# Testing how a Monte Carlo code rounds its walkers

Diffusion Monte Carlo represents a quantum state by a crowd of walkers. At each step a walker with weight $w$ is replaced by a whole number of copies, $n=\lfloor w+u\rfloor$, with $u$ random and uniform between 0 and 1. The mean is right, but the rounding makes the population size jitter.

Suppose you inherit a code and don't know which of two schemes it uses. It may draw a separate $u$ for each walker. Or it may draw one $u$ for all, lay the weights end to end, and give each walker as many copies as there are whole numbers crossed in its stretch, with the start shifted by $u$. Each walker alone has the same statistics either way, so the test must use the total, $N=n_1+n_2$. The maps below, calculated from the exact variance formulas, help to choose the weights.

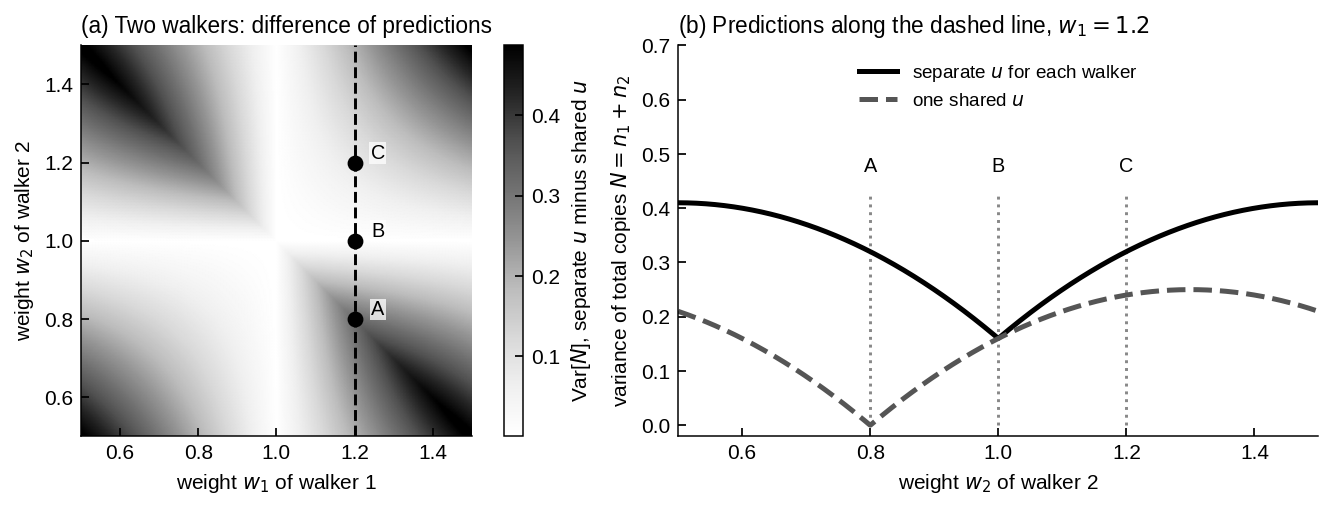

Start in panel (b). At B the curves meet: walker 2 has weight 1 and needs no rounding, so a million repeats would settle nothing. At A the dashed curve touches zero. The weights there add up to 2, and a shared $u$ gives exactly two copies every time. One trial with any other total rules sharing out.

How many trials are enough? With separate draws at A, $N$ can miss 2 only by one copy, up or down. The variance is therefore also the probability of a miss. Read it from the solid curve and call it $p$. Ten trials without a miss then have probability $(1-p)^{10}\approx 2\%$.

Panel (a) offers a better choice. From A, follow the dark diagonal to the lower right corner. The weights still add up to 2, but separate draws now miss half the time, and ten trials without a miss have probability $1/1024$.

**The plan:** feed the code those two corner weights, draw fresh random numbers for each trial, and record $N$ ten times.